\textbf{Problem.} A carrier flow $F_c=0.100$ mmol/s passes through a trimethylindium source at $T_b=(298.15\pm0.10)$ K and headspace pressure $P_b=40.0$ kPa. A diluent flow $F_d$ is mixed in before a cold spot in the line, where the pressure is $P_c=P_b/2$. The following readings are made up for the exercise, so the results describe a model source.
\begin{itemize}
\item The source loses $\Delta m=(6.60\pm0.10)$ g in $t=72000$ s.
\item With the cold spot at $T_c=(278.2\pm0.2)$ K, the smallest diluent flow that prevents a deposit is $F_d=(0.197\pm0.004)$ mmol/s.
\end{itemize}
The errors are independent standard deviations; the other inputs are taken as error-free. The molecular mass is $m_0=159.9$ amu. Infer the source vapour pressure $p_b$, the molar enthalpy of evaporation $\Delta H$, and the lowest cold-spot temperature $T_*$ that needs no dilution, each with its error.

\textbf{Premises.} The flow is steady, the gas ideal, and the vapour neither associates nor decomposes. The gas leaves the source saturated; carrier and diluent neither dissolve nor condense. Deposition begins at saturation and gives the same condensed phase as in the source. Its volume is neglected and $\Delta H$ is constant.

\textbf{1. Minimum dilution.} By Dalton's law, the source delivers per mole of carrier an amount of precursor
\begin{equation}
r=\frac{p_b}{P_b-p_b}.
\end{equation}
With $D=1+F_d/F_c$, the precursor partial pressure at the cold spot is $P_c\,r/(D+r)$. It must not exceed the vapour pressure $p_c<P_c$ there, so condensation is avoided if
\begin{equation}
1+\frac{F_d}{F_c}\ge\frac{p_b}{P_b-p_b}\,\frac{P_c-p_c}{p_c}.
\label{eq:dilution}
\end{equation}

\textbf{2. Inversion.} The mass loss gives $r=\Delta m/(N_Am_0F_ct)=0.00573$. At the threshold, $D=2.97$ and \eqref{eq:dilution} is an equality. Hence
\begin{equation}
p_b=\frac{P_b\,r}{1+r}=228\ \mathrm{Pa},\qquad
p_c=\frac{P_c\,r}{D+r}=38.5\ \mathrm{Pa}.
\end{equation}
With $b=1/T_c-1/T_b$ and the gas constant $R$, the Clausius--Clapeyron equation integrates to
\begin{equation}
\Delta H=\frac{RL}{b},\qquad
L=\ln\frac{p_b}{p_c}=\ln\frac{2(D+r)}{1+r}=1.778.
\end{equation}
For $D=1$ the threshold is $p_c=p_bP_c/P_b=p_b/2$, so that $1/T_*-1/T_b=R\ln2/\Delta H$, or
\begin{equation}
\frac1{T_*}=\frac{1-w}{T_b}+\frac{w}{T_c},\qquad w=\frac{\ln2}{L}=0.390.
\end{equation}

\textbf{3. Errors.} To first order, $\delta r/r=\delta(\Delta m)/\Delta m$ and $\delta D=\delta F_d/F_c$. Differentiating the results of step 2 gives
\begin{equation}
\frac{\delta p_b}{p_b}=\frac{1}{1+r}\frac{\delta r}{r},\qquad
\delta L=\frac{\delta D}{D+r}-\frac{r(D-1)}{(D+r)(1+r)}\frac{\delta r}{r},
\end{equation}
\begin{equation}
\frac{\delta(\Delta H)}{\Delta H}=\frac{\delta L}{L}+\frac{\delta T_c}{bT_c^2}-\frac{\delta T_b}{bT_b^2},
\end{equation}
\begin{equation}
\frac{\delta T_*}{T_*^2}=(1-w)\frac{\delta T_b}{T_b^2}+w\frac{\delta T_c}{T_c^2}+wb\,\frac{\delta L}{L}.
\end{equation}
The contributions of the four independent readings add in quadrature. To the relative error of $\Delta H$, the cold-spot temperature contributes 1.1\%, the diluent flow 0.76\%, the source temperature 0.47\% and the weighing 0.0032\%. The last is less than a hundredth of each of the others, because $r$ enters both vapour pressures and largely cancels in their ratio.

\textbf{4. Answer.} For the model source, with $p_b$ referring to its actual temperature,
\begin{equation}
\begin{aligned}
p_b&=(228\pm3)\ \mathrm{Pa},\\
\Delta H&=(61.5\pm0.9)\ \mathrm{kJ/mol},\\
T_*&=(290.04\pm0.12)\ \mathrm{K}.
\end{aligned}
\end{equation}
Halving the pressure thus protects the undiluted line down to 8.1 K below the source temperature. A colder spot requires the diluent flow given by \eqref{eq:dilution}.

The minimum diluent flow for $P_c=P_b/2$ is zero down to $T_*=290.04$ K and rises ever more steeply as the spot gets colder, whereas without the pressure drop, $P_c=P_b$, dilution is needed as soon as $T_c$ falls below $T_b=298.15$ K. Both curves use the inferred $p_b$ and $\Delta H$ at fixed $F_c=0.100$ mmol/s and $P_b=40.0$ kPa. The lower one passes through the threshold reading at $T_c=278.2$ K by construction.

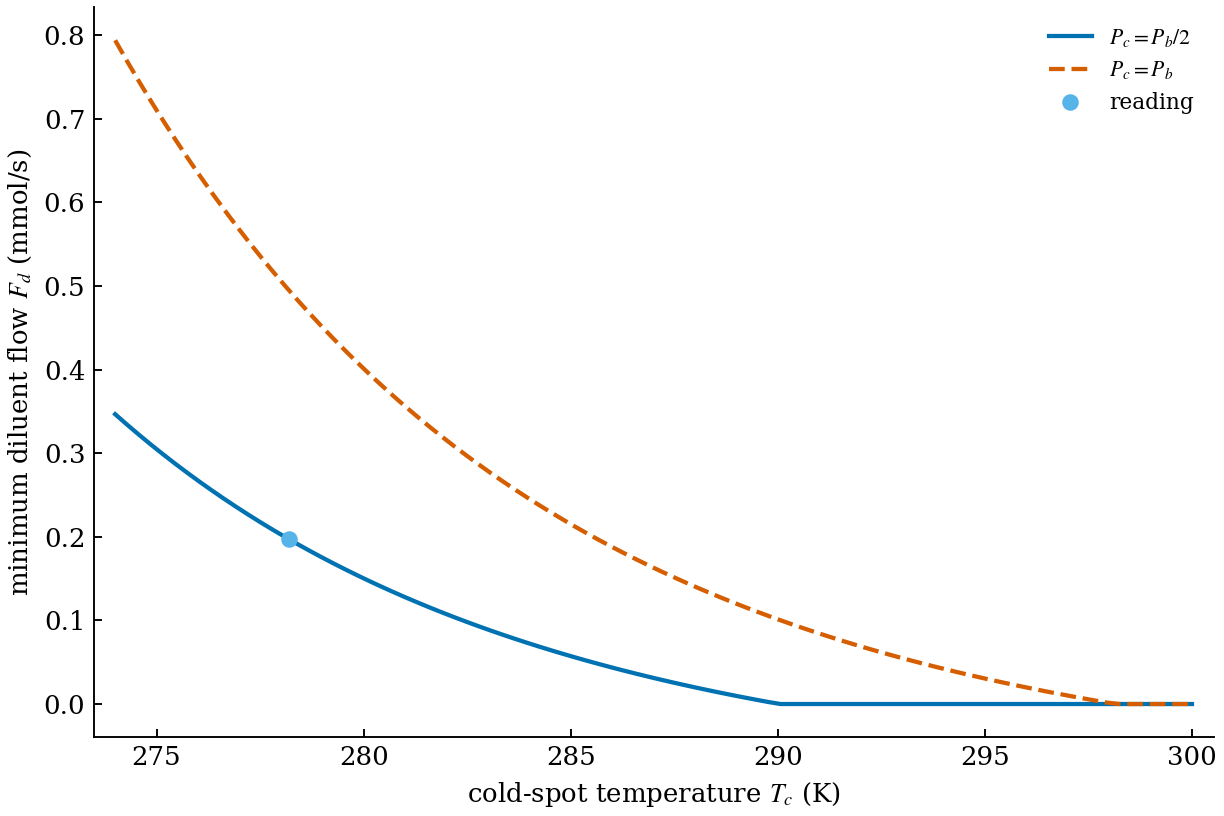

